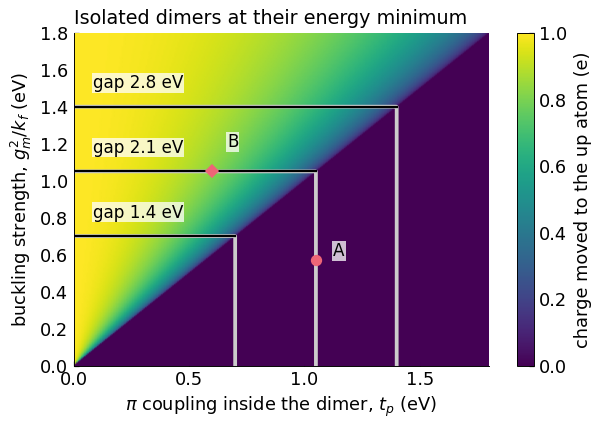

Points A and B lie on the same line of constant gap, 2.1 eV, yet one dimer is flat and the other is buckled. If all you knew about a dimer was its gap, you would have two explanations for it. The way the map is built shows how to separate them.

**Two levels and a spring**

The model is an isolated pair of surface atoms, each with one dangling bond, sharing two electrons. Repulsion between the electrons is left out. The $\pi$ coupling $t_p$ mixes the two dangling bonds. If one atom rises by $z$ and the other sinks by $z$, the up atom's level falls by $d = g_m z$ and the down atom's rises by the same amount. The mixed levels then lie at $\pm R$, with

$$R = \sqrt{t_p^2 + d^2}.$$

Both electrons occupy the lower level, and the gap is $2R$. Coupling and buckling both push the levels apart, so the gap alone can't say which of them did the work.

Buckling also costs elastic energy $k_f z^2$, where $k_f$ is the force constant. With the buckling strength $s = g_m^2/k_f$, the vertical axis of the map, this cost is $d^2/s$. Written in terms of $R$, the total energy is

$$W = -2R + \frac{R^2 - t_p^2}{s}, \qquad R \ge t_p.$$

**Why the gap lines have corners**

In this form $t_p$ appears in only two places: in a constant, which can't move the minimum, and in the lower bound on $R$. The minimum of the parabola is at $R = s$. If $s > t_p$, the dimer can reach it, and it buckles until the gap is $2s$. If $s < t_p$, the minimum is out of reach, so the dimer stays at the bound, flat, with gap $2t_p$.

Each line of constant gap therefore has two parts. The black horizontal part belongs to buckled dimers, the light grey vertical part to flat ones, and they meet on the diagonal $s = t_p$. Go left along a black part: the $\pi$ coupling weakens, and the buckling grows by just enough to replace the lost splitting.

**Why the colours fan out**

The charge moved to the up atom, in units of $e$, is $q = d/R$. For a buckled dimer $R = s$, so

$$q = \sqrt{1 - (t_p/s)^2}.$$

Only the ratio $t_p/s$ matters, which is why each colour follows a straight ray from the origin. The square root crowds the colours against the diagonal: half an electron has already moved when $t_p$ is 13% below $s$. The charge starts from zero without a jump, but its slope at the edge is infinite.

You can use this to locate a dimer. Match the colour around B to the colour bar, put that $q$ into $t_p = s\sqrt{1-q^2}$ with $s = 1.05$ eV, and compare the result with B's horizontal position. Gap and charge together fix a point on the buckled side. On the flat side they fix only $t_p$, because neither depends on $s$ there.

**A calculation that separates A from B**

Raise $t_p$ by 0.1 eV at fixed $s$, which is a short step to the right on the map. Find the gap twice, first with the atoms held where they were, then with the buckling free to relax.

For A, both answers are $2(1.05 + 0.10) = 2.30$ eV. For B, $t_p$ goes from 0.6 to 0.7 eV. With $d$ held, the gap becomes

$$\sqrt{2.1^2 + 4(0.7^2 - 0.6^2)} \approx 2.22\ \text{eV}.$$

Once the atoms relax, B slides along its black line and the gap returns to 2.10 eV.

| Gap after the step | A, flat | B, buckled |
|---|---:|---:|
| atoms held | 2.30 eV | 2.22 eV |
| atoms relaxed | 2.30 eV | 2.10 eV |

The relaxation is the decisive part. With the atoms held, both gaps widen, and the explanations differ only in degree. After relaxation, one gap has changed and the other has not.

The test also works when dimers are coupled into a row. In a model row with $s = 0.571$ eV and all dimers tilted alike, raising $t_p$ from 0.1 to 0.45 eV on the buckled side moves the gap only from 0.665 to 0.666 eV. On the flat side, going from 0.6 to 0.8 eV widens it by 0.40 eV, the full $2\Delta t_p$.

**A measurement to go with it**

In an experiment, strain could alter $t_p$, but it would probably alter $g_m$ and $k_f$ too, so a shifted gap would be hard to assign. The charge is a more direct target. Core-level photoemission can look for two inequivalent dimer atoms, as B requires; in A they are equivalent by symmetry. The probe must be fast: a buckled dimer that flips back and forth during a slow measurement can look flat on average.

Time and hardware: a run of the calculation behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
